\section*{Electron--electron coalescence of the Dirac--Coulomb wave function}

\subsection*{1. Premises}

Hartree atomic units are used, with $c=1/\alpha$ and $\alpha$ the fine-structure constant. Two electrons move around a fixed point nucleus of charge $Z$ at the origin:
\begin{equation}
H=\sum_{i=1}^{2}\Big(c\,\boldsymbol\alpha_i\cdot\mathbf p_i+c^2\beta_i-\frac{Z}{r_i}\Big)+\frac{1-g\,\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r}.
\end{equation}
Here $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=r_{12}=|\mathbf r|$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$. The value $g=0$ gives the Dirac--Coulomb (DC) operator, $g=1$ the Dirac--Coulomb--Gaunt (DCG) operator. No projection on positive-energy states is made.

In the standard representation $\boldsymbol\alpha_i$ has the Pauli matrices $\boldsymbol\sigma_i$ in its off-diagonal blocks, and $\beta_i=\mathrm{diag}(1,-1)$. The 16 components of $\Psi$ form four blocks $\Psi^{LL},\Psi^{LS},\Psi^{SL},\Psi^{SS}$ of four spin components each. The first letter marks the large or small component of electron 1, the second that of electron 2.

\begin{itemize}
\item[(P1)] $\Psi$ is antisymmetric and solves $H\Psi=E\Psi$ near a point with $r=0$, $R\neq0$. The energy $E$ includes the rest energy $2c^2$. Normalisability over all space is not assumed.
\item[(P2)] $\Psi=r^\nu F(\hat{\mathbf r},\mathbf R)+\text{remainder}$, with $F$ smooth and nonzero. The remainder and its $\mathbf R$-gradient are $o(r^\nu)$; its $\mathbf r$-gradient is $o(r^{\nu-1})$.
\item[(P3)] $\Psi$ is square integrable near $r=0$, so $\mathrm{Re}\,\nu>-3/2$.
\end{itemize}

With $\mathbf p=-i\nabla_{\mathbf r}$ and $\mathbf P=-i\nabla_{\mathbf R}$ the momenta are $\mathbf p_{1,2}=\mathbf P/2\pm\mathbf p$. Hence
\begin{equation}
\begin{aligned}
H&=h_0+\frac c2(\boldsymbol\alpha_1+\boldsymbol\alpha_2)\cdot\mathbf P+c^2(\beta_1+\beta_2)-\frac Z{r_1}-\frac Z{r_2},\\
h_0&=c(\boldsymbol\alpha_1-\boldsymbol\alpha_2)\cdot\mathbf p+\frac{1-g\,\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r}.
\end{aligned}
\end{equation}
The operator $h_0$ lowers the power of $r$ by one. The other terms do not lower it, because $R\neq0$. Order $r^{\nu-1}$ of $H\Psi=E\Psi$ is therefore the indicial equation
\begin{equation}\label{eq:ind}
h_0\,(r^\nu F)=0 .
\end{equation}
It contains neither $Z$ nor $E$ nor the rest energy. Everything beyond the leading power is derived in the following model, to which Section 7 adds a joining rule (P5) for the DC crossover.

\begin{itemize}
\item[(P4)] Frozen-pair model: the term in $\mathbf P$ is dropped, and the nuclear potential is replaced by its value $-2Z/R$ at $r=0$.
\end{itemize}
Then $R$ is a parameter, and we define
\begin{equation}
w=E+\frac{2Z}{R}=2c^2+\varepsilon>0,\qquad W=w-\frac1r .
\end{equation}
The local energy $\varepsilon$ is held fixed when $\alpha\to0$. The model has the same $h_0$ as the full problem, hence the same indicial equation.

\subsection*{2. Block equations and spin algebra}

The matrix $\boldsymbol\alpha_1$ exchanges $L$ and $S$ in the first letter and multiplies by $\boldsymbol\sigma_1$; $\boldsymbol\alpha_2$ does the same in the second letter with $\boldsymbol\sigma_2$. With $Q=\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ the model reads
\begin{equation}
\begin{aligned}
(W-2c^2)\Psi^{LL}+\frac{gQ}{r}\Psi^{SS}&=c\,\boldsymbol\sigma_1\cdot\mathbf p\,\Psi^{SL}-c\,\boldsymbol\sigma_2\cdot\mathbf p\,\Psi^{LS},\\
(W+2c^2)\Psi^{SS}+\frac{gQ}{r}\Psi^{LL}&=c\,\boldsymbol\sigma_1\cdot\mathbf p\,\Psi^{LS}-c\,\boldsymbol\sigma_2\cdot\mathbf p\,\Psi^{SL},\\
W\Psi^{SL}+\frac{gQ}{r}\Psi^{LS}&=c\,\boldsymbol\sigma_1\cdot\mathbf p\,\Psi^{LL}-c\,\boldsymbol\sigma_2\cdot\mathbf p\,\Psi^{SS},\\
W\Psi^{LS}+\frac{gQ}{r}\Psi^{SL}&=c\,\boldsymbol\sigma_1\cdot\mathbf p\,\Psi^{SS}-c\,\boldsymbol\sigma_2\cdot\mathbf p\,\Psi^{LL}.
\end{aligned}
\end{equation}
Put $A_\pm=\Psi^{LL}\pm\Psi^{SS}$, $B_\pm=\Psi^{SL}\pm\Psi^{LS}$, $\mathbf D=\boldsymbol\sigma_1-\boldsymbol\sigma_2$ and $\mathbf T=\boldsymbol\sigma_1+\boldsymbol\sigma_2$. Sums and differences of the rows give
\begin{equation}\label{eq:AB}
\begin{aligned}
(W+gQ/r)A_+-2c^2A_-&=c\,\mathbf D\cdot\mathbf p\,B_+, & (W+gQ/r)B_+&=c\,\mathbf D\cdot\mathbf p\,A_+,\\
(W-gQ/r)A_--2c^2A_+&=c\,\mathbf T\cdot\mathbf p\,B_-, & (W-gQ/r)B_-&=c\,\mathbf T\cdot\mathbf p\,A_-.
\end{aligned}
\end{equation}
Equation \eqref{eq:ind} is this set with $W$ replaced by $-1/r$ and the terms in $2c^2$ removed.

Let $\chi_0$ be the spin singlet, so that $\boldsymbol\sigma_2\chi_0=-\boldsymbol\sigma_1\chi_0$. Any triplet function can be written with a vector field $\mathbf v$ as
\begin{equation}
\chi[\mathbf v]=\boldsymbol\sigma_1\cdot\mathbf v\,\chi_0=-\boldsymbol\sigma_2\cdot\mathbf v\,\chi_0 .
\end{equation}
$Q$ equals $-3$ on the singlet and $1$ on triplets. Apply $(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf v)=\mathbf p\cdot\mathbf v+i\boldsymbol\sigma\cdot(\mathbf p\times\mathbf v)$ to each electron, using the first form of $\chi[\mathbf v]$ for electron 1 and the second for electron 2. With a scalar function $f$,
\begin{equation}\label{eq:spin}
\begin{aligned}
\mathbf D\cdot\mathbf p\,(f\chi_0)&=-2i\,\chi[\nabla f], & \mathbf D\cdot\mathbf p\,\chi[\mathbf v]&=-2i\,(\nabla\cdot\mathbf v)\,\chi_0,\\
\mathbf T\cdot\mathbf p\,(f\chi_0)&=0, & \mathbf T\cdot\mathbf p\,\chi[\mathbf v]&=2\,\chi[\nabla\times\mathbf v].
\end{aligned}
\end{equation}

\subsection*{3. Radial equations for $J=0$}

The angular momentum of the relative motion, $\mathbf J=\mathbf L+\mathbf T/2$ with $\mathbf L=\mathbf r\times\mathbf p$, commutes with $h_0$ and with the model Hamiltonian. For $J=0$ the orbital and spin quantum numbers must be equal. Each block is then a radial combination of $\chi_0$ and $\chi_1=\chi[\hat{\mathbf r}]$. By \eqref{eq:spin}, $\mathbf T\cdot\mathbf p$ annihilates both kinds of term, since a radial field has no curl.

Exchange of the electrons reverses $\mathbf r$, swaps the spins and swaps the two block letters. Antisymmetry thus requires $A_\pm$ and $B_+$ to be odd, and $B_-$ to be even, under the first two operations together. Both $\chi_0$ and $\chi_1$ are odd under them, so $B_-=0$.

Since $\mathbf D\cdot\mathbf p$ interchanges singlet and triplet, two channels remain, named after the term in $\Psi^{LL}$:
\begin{equation}
\begin{aligned}
{}^1S_0:&\quad A_+=a\chi_0,\quad A_-=\bar a\chi_0,\quad B_+=-ib\chi_1,\\
{}^3P_0:&\quad A_+=a\chi_1,\quad A_-=\bar a\chi_1,\quad B_+=-ib\chi_0 .
\end{aligned}
\end{equation}
Introduce
\begin{equation}
\kappa=\frac\alpha2,\qquad \mu=\frac{2c^2}{w}=\frac1{1+2\kappa^2\varepsilon},\qquad r_c=\frac1w=2\kappa^2\mu,\qquad x=\frac r{r_c},
\end{equation}
and let a prime denote $d/dx$. Use $\nabla\cdot(f\hat{\mathbf r})=df/dr+2f/r$ for radial $f$, and divide \eqref{eq:AB} by $w$. For ${}^1S_0$,
\begin{equation}\label{eq:S}
\begin{aligned}
\Big(1-\frac{1+3g}{x}\Big)a-\mu\bar a&=-\frac1\kappa\Big(b'+\frac{2b}{x}\Big),\\
\Big(1-\frac{1-3g}{x}\Big)\bar a&=\mu a,\\
\Big(1-\frac{1-g}{x}\Big)b&=\frac{a'}{\kappa}.
\end{aligned}
\end{equation}
For ${}^3P_0$,
\begin{equation}\label{eq:P}
\begin{aligned}
\Big(1-\frac{1-g}{x}\Big)a-\mu\bar a&=-\frac{b'}{\kappa},\\
\Big(1-\frac{1+g}{x}\Big)\bar a&=\mu a,\\
\Big(1-\frac{1+3g}{x}\Big)b&=\frac1\kappa\Big(a'+\frac{2a}{x}\Big).
\end{aligned}
\end{equation}

\subsection*{4. The exponent}

Put $(a,\bar a,b)=(a_0,\bar a_0,b_0)\,x^\nu$ and keep order $x^{\nu-1}$. These are the terms of $h_0$, so this section does not depend on (P4). The middle equations give $(1-3g)\bar a_0=0$ and $(1+g)\bar a_0=0$. Thus $\bar a_0=0$ for both values of $g$: the blocks $\Psi^{LL}$ and $\Psi^{SS}$ have the same leading term. The other equations give
\begin{equation}\label{eq:pairs}
\begin{aligned}
{}^1S_0:&\quad \kappa(1+3g)a_0=(\nu+2)b_0, & \nu a_0&=-\kappa(1-g)b_0,\\
{}^3P_0:&\quad \kappa(1+3g)b_0=-(\nu+2)a_0, & \nu b_0&=\kappa(1-g)a_0 .
\end{aligned}
\end{equation}
Either pair has a nonzero solution when its determinant vanishes:
\begin{equation}
\nu(\nu+2)+\kappa^2(1+3g)(1-g)=0,\qquad \nu=-1\pm\sqrt{1-\kappa^2(1+3g)(1-g)} .
\end{equation}
The square root exceeds $1/2$ for both values of $g$, so the lower root violates (P3). In both $J=0$ channels,
\begin{equation}\label{eq:nu}
\boxed{\;\nu_{\rm DC}=\sqrt{1-\frac{\alpha^2}{4}}-1=-\frac{\alpha^2}{8}+O(\alpha^4),\qquad \nu_{\rm DCG}=0\;}
\end{equation}
The DC function diverges at coalescence and is square integrable there. The DCG function is bounded, because the factor $1-g$ vanishes: the Gaunt term cancels the Coulomb term on the triplet parts of $A_+$ and $B_+$.

In the ${}^1S_0$ channel \eqref{eq:pairs} gives $b_0/a_0=\kappa/(\nu_{\rm DC}+2)$ for DC and $b_0/a_0=\alpha$ for DCG. The DCG limit of $B_+$ is therefore $-i\alpha a_0\,\boldsymbol\sigma_1\cdot\hat{\mathbf r}\,\chi_0$, which is finite but depends on the direction of approach.

\paragraph{Higher $J$ for DC.} At $g=0$ the indicial equation splits into the pairs $(A_+,B_+)$ and $(A_-,B_-)$. In the first pair a singlet $f\chi_0$ in one member is coupled to the triplet $2icr\,\chi[\nabla f]$ in the other. Eliminating the triplet and putting $f=r^\nu Y_{JM}$, with $Y_{JM}$ a spherical harmonic, gives
\begin{equation}
r\,\nabla\cdot(r\nabla f)=-\kappa^2f\quad\Longrightarrow\quad(\nu+1)^2=J(J+1)+1-\kappa^2 .
\end{equation}
In the second pair the singlets vanish by \eqref{eq:spin}, and each triplet field is $-2cr$ times the curl of the other. The curl interchanges fields of orbital quantum number $J$ with those of $J\pm1$. One member may thus be taken as $\mathbf v=r^\nu\mathbf LY_{JM}$, with $J\geq1$. This field has no divergence and no radial part, so $\nabla\times\nabla\times\mathbf v=[J(J+1)-\nu(\nu+1)]\mathbf v/r^2$ and $\hat{\mathbf r}\times(\nabla\times\mathbf v)=-(\nu+1)\mathbf v/r$. Hence
\begin{equation}
r\,\nabla\times(r\,\nabla\times\mathbf v)=\kappa^2\mathbf v\quad\Longrightarrow\quad(\nu+1)^2=J(J+1)-\kappa^2 .
\end{equation}
For $J\geq1$ both formulas give $(\nu+1)^2>1$, and the roots allowed by (P3) are positive. A divergent leading term of the DC function therefore has $J=0$.

\subsection*{5. Radius of the expansion}

Take DC and ${}^1S_0$, and write $u=1-1/x$. Equations \eqref{eq:S} become
\begin{equation}\label{eq:sys}
\bar a=\frac{\mu a}{u},\qquad a'=\kappa ub,\qquad (x^2b)'=-\kappa x^2\Big(u-\frac{\mu^2}{u}\Big)a .
\end{equation}
Eliminate $b$ and use $u'/u=1/(x-1)-1/x$:
\begin{equation}\label{eq:ode}
a''+\Big(\frac3x-\frac1{x-1}\Big)a'+\kappa^2(u^2-\mu^2)\,a=0 .
\end{equation}
The finite singular points are $x=0$ and $x=1$, and both are regular. By the theorem of Fuchs the Frobenius series about $x=0$ converges for $x<1$. Its first two terms follow on multiplying \eqref{eq:ode} by $x^2(x-1)$, comparing powers and using $\kappa^2=-\nu(\nu+2)$:
\begin{equation}\label{eq:frob}
a=x^\nu\Big[1-\frac{\nu(2\nu+5)}{2\nu+3}\,x+\dots\Big],\qquad\nu=\nu_{\rm DC}.
\end{equation}

At $x=1$ the repulsion $1/r$ equals $w$, and the exponents are $0$ and $2$. With $t=x-1$, try $a=1+a_1t+\lambda t^2\ln|t|+O(t^2)$. Order $1/t$ of \eqref{eq:ode} gives $a_1=0$, and order $t^0$ gives $\lambda=\tfrac12\kappa^2\mu^2$. Therefore
\begin{equation}
a=a(1)\Big[1+\tfrac12\kappa^2\mu^2t^2\ln|t|\Big]+O(t^2),\qquad \bar a=\frac{\mu\,a(1)}{t}+O(1).
\end{equation}
Section 7 shows that $a(1)=1+O(\kappa^2)$, which is nonzero for small $\kappa$. The point $x=1$ is then a singularity of the solution, and the radius of convergence is
\begin{equation}
r_c=\frac1{2c^2+\varepsilon}=\frac{\alpha^2}{2}\,\big[1+O(\alpha^2)\big].
\end{equation}
There $b$ has a logarithm and $\bar a$ has a pole. The pole is not square integrable, so the solution is a local one in the sense of (P1).

For DCG the middle equations of \eqref{eq:S} and \eqref{eq:P} give $\bar a=\mu xa/(x+2)$ and $\bar a=\mu xa/(x-2)$. The systems for $(a,b)$ then have no singular point in $0<|x|<2$. The exponent $0$ is the larger of the two roots, so its solution has no logarithm. The DCG amplitudes for $J=0$ are thus regular: they are power series in $r$, convergent at least for $r<2r_c\simeq\alpha^2$.

\subsection*{6. Outer region: the Kato slopes}

Now let $c\to\infty$ at fixed $r>0$. Eliminating $A_-$ from \eqref{eq:AB} leaves on $A_+$ the factor
\begin{equation}
W+\frac{gQ}{r}-\frac{4c^4}{W-gQ/r}\;\longrightarrow\;2\Big(\varepsilon-\frac1r\Big),
\end{equation}
from which $g$ has cancelled. Also $\bar a\to a$, so $\Psi^{SS}\to0$ and $\Psi^{LL}\to A_+$. The last equations of \eqref{eq:S} and \eqref{eq:P} give $cb\to da/dr$ and $cb\to da/dr+2a/r$. With $l=0$ for ${}^1S_0$ and $l=1$ for ${}^3P_0$, the first equations become
\begin{equation}
\frac{d^2a}{dr^2}+\frac2r\frac{da}{dr}-\frac{l(l+1)}{r^2}\,a+\Big(\varepsilon-\frac1r\Big)a=0 .
\end{equation}
Insert the regular form $a=r^l(1+\gamma_lr+\dots)$. Order $r^{l-1}$ gives $[(l+1)(l+2)-l(l+1)]\gamma_l=1$, that is
\begin{equation}\label{eq:kato}
\gamma_0=\frac12,\qquad\gamma_1=\frac14 .
\end{equation}
These are the Kato slopes. For $l=0$ the next order gives the coefficient $(1-2\varepsilon)/12$ of $r^2$, so
\begin{equation}\label{eq:outer}
\frac{d\ln a}{dr}=\frac12-\frac{1+4\varepsilon}{12}\,r+O(r^2).
\end{equation}
For $l=1$ the coefficient of $r^2$ in $a/r$ is $(1-4\varepsilon)/40$. In both channels the quadratic term is small against the Kato term $\gamma_lr$ for $r\ll r_K$, where
\begin{equation}
r_K=\frac1{1+|\varepsilon|}.
\end{equation}

\subsection*{7. Crossover}

It remains to show that the inner solution joins the regular outer one. Take $\alpha\ll r_K$ and expand in $\kappa^2$ at fixed $x$, where $\mu=1+O(\kappa^2)$. For DC the two sides of $x=1$ need a joining rule.
\begin{itemize}
\item[(P5)] At $x=1$ the amplitude $a$ is continuous, and any jump of $b$ is of the same order in $\kappa$ as the coefficient of its logarithm.
\end{itemize}

\paragraph{DC, ${}^1S_0$.} Put $a=1+O(\kappa^2)$ in the last of equations \eqref{eq:sys}. To leading order,
\begin{equation}
(x^2b)'=\kappa\Big(2x+1+\frac1{x-1}\Big),\qquad x^2b=\kappa\big[x^2+x+\ln|1-x|+C\,\theta(x-1)\big].
\end{equation}
Here $\theta$ is the unit step, and the constant $C$ is of order one by (P5). No other constant appears, since $x^2b\to0$ at the origin by \eqref{eq:nu}. The slope $s=d\ln a/dr$ equals $\kappa ub/r_c$ to this order:
\begin{equation}\label{eq:s}
s(x)=\frac{x-1}{2x^3}\big[x^2+x+\ln|1-x|+C\,\theta(x-1)\big].
\end{equation}
It is integrable at $x=1$, and $(\ln a)'=r_cs$ is of order $\kappa^2$. This confirms $a(1)=1+O(\kappa^2)$. The limits are
\begin{equation}
s=-\frac1{4x}+\frac5{12}+O(x)\quad(x\to0),\qquad s=\frac12+O\Big(\frac{\ln x}{x^2}\Big)\quad(x\to\infty).
\end{equation}
The first is $-\alpha^2/(8r)+5/12$, in agreement with \eqref{eq:frob}. The second is the Kato slope, whatever the value of $C$. At fixed $\alpha$ the slope diverges as $r\to0$, whereas \eqref{eq:outer} tends to $1/2$. The limits $r\to0$ and $\alpha\to0$ therefore do not commute.

The amplitude $a$ belongs to $\Psi^{LL}+\Psi^{SS}$. The large--large block alone has the amplitude $(a+\bar a)/2=a\,[(1+\mu)x-1]/[2(x-1)]$, with logarithmic slope
\begin{equation}\label{eq:sLL}
s_{LL}=s-\frac{\mu}{r_c\,(x-1)\,[(1+\mu)x-1]}\simeq\frac12-\frac{\alpha^2}{4r^2}\qquad(r_c\ll r\ll r_K).
\end{equation}
So $\Psi^{LL}$ has a minimum near $r=\alpha/\sqrt2$, and its slope is close to $1/2$ for $\alpha\ll r\ll r_K$.

\paragraph{DC, ${}^3P_0$.} Equations \eqref{eq:P} give $(x^2a)'=\kappa x^2ub$ and $b'=-\kappa(u-\mu^2/u)a$. Start from $b=1$ and iterate:
\begin{equation}
a=\frac{\kappa(2x-3)}{6}+O(\kappa^3),\qquad b'=\kappa^2\,\frac{(2x-1)(2x-3)}{6x(x-1)}+O(\kappa^4).
\end{equation}
For large $x$ this gives $b=1+\kappa^2[2x/3+O(\ln x)]$. One more integration adds $\kappa^3[x^2/6+O(x\ln x)]$ to $a$. With $\kappa^2x\simeq r/2$ and $r_c\simeq\alpha^2/2$,
\begin{equation}
a\propto r\Big[1-\frac{3\alpha^2}{4r}+\frac r4+O(\alpha^2\ln x)+O(r^2)\Big]\qquad(r_c\ll r\ll r_K).
\end{equation}
The remainder $O(r^2)$ comes from the next order of the outer equation of Section 6 with $l=1$. The Kato term $r/4$ dominates the term in $\alpha^2/r$ for $r\gg\alpha$.

\paragraph{DCG, ${}^1S_0$.} Equations \eqref{eq:S} give $a'=\kappa b$ and, to leading order, $(x^2b)'=\kappa[2x+4-8/(x+2)]$. Integration from the origin gives the slope of $a$:
\begin{equation}\label{eq:sG}
s_G(x)=\frac{x^2+4x-8\ln(1+x/2)}{2x^2},\qquad s_G(0)=1,\qquad s_G(\infty)=\frac12 .
\end{equation}

\paragraph{Result.} Under (P1)--(P3) the $J=0$ exponents are \eqref{eq:nu}. Under (P4) and (P5) the DC singlet series $r^\nu(1+\dots)$ converges for $r<r_c\simeq\alpha^2/2$. The singlet amplitude of $\Psi^{LL}+\Psi^{SS}$ has the Kato slope for $\alpha^2\ll r\ll r_K=1/(1+|\varepsilon|)$. The DC singlet block $\Psi^{LL}$ and the DC triplet amplitude $a/r$ have the slopes \eqref{eq:kato} for $\alpha\ll r\ll r_K$.

\subsection*{8. Illustration: H$^-$}

Take $Z=1$ and place the pair at $R=1$ bohr from the proton. Assume the round model energy $E-2c^2=-0.5$ hartree and the joining constant $C=0$. Then $\varepsilon=1.5$ hartree.

The exponent and the leading amplitude ratios depend on none of these parameters. With $1/\alpha=137.036$,
\begin{equation}
\nu_{\rm DC}=-6.656 \times 10^{-6},\qquad \Big(\frac{b_0}{a_0}\Big)_{\rm DC}=0.00182,\qquad\Big(\frac{b_0}{a_0}\Big)_{\rm DCG}=0.00730
\end{equation}
in the ${}^1S_0$ channel. The factor $r^{\nu_{\rm DC}}$ doubles when $r$ falls by $\log_{10}2/|\nu_{\rm DC}|=4.52 \times 10^{4}$ decades.

The remaining numbers belong to the frozen-pair model. The DC series converges out to $r_c=2.66 \times 10^{-5}$ bohr, the DCG series at least to $5.32 \times 10^{-5}$ bohr. The linear term in the bracket of \eqref{eq:frob} has the coefficient $0.417$ per bohr. Equations \eqref{eq:s}, \eqref{eq:sLL} and \eqref{eq:sG} give the singlet slopes, in inverse bohr:

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $r$ (bohr) & $s$ (DC) & $s_{LL}$ (DC) & $s_G$ (DCG)\\
\hline
$0.1$ & $2.66 \times 10^{-6}$ & $-2.088$ & $-5.22 \times 10^{4}$ & $0.984$\\
$2$ & $5.32 \times 10^{-5}$ & $0.375$ & $-1.25 \times 10^{4}$ & $0.807$\\
$10$ & $2.66 \times 10^{-4}$ & $0.505$ & $-219$ & $0.628$\\
$100$ & $0.00266$ & $0.500$ & $-1.41$ & $0.518$\\
$1000$ & $0.0266$ & $0.500$ & $0.481$ & $0.502$\\
\hline
\end{tabular}
\end{center}

The term $-(1+4\varepsilon)r/12$ of \eqref{eq:outer} is of higher order at fixed $x$ and is not included; in the last row it equals $-0.0155$ per bohr. At $x=10$ the DC slope $s$ is within two percent of the Kato value $1/2$. The slope $s_{LL}$ is still negative at $x=100$. It changes sign at $r=0.0052$ bohr, within one percent of $\alpha/\sqrt2$.

The DC and DCG slopes of the singlet amplitude $a$ share the Kato value $1/2$ for $r\gg r_c$ but part as the electrons approach: $s$ vanishes at $r=r_c$ and then diverges as $-1/(4x)$, whereas $s_G$ rises to the finite limit $1$. The curves are the leading-order results \eqref{eq:s} and \eqref{eq:sG}, plotted against $x=r/r_c$ with $C=0$ and $r_c=2.66 \times 10^{-5}$ bohr.

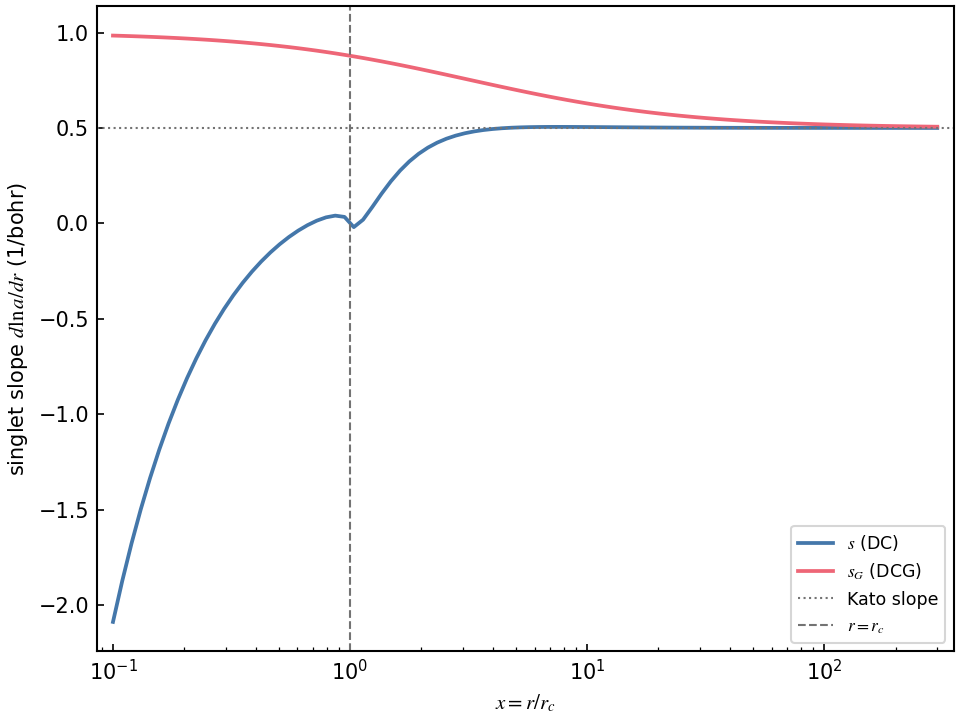

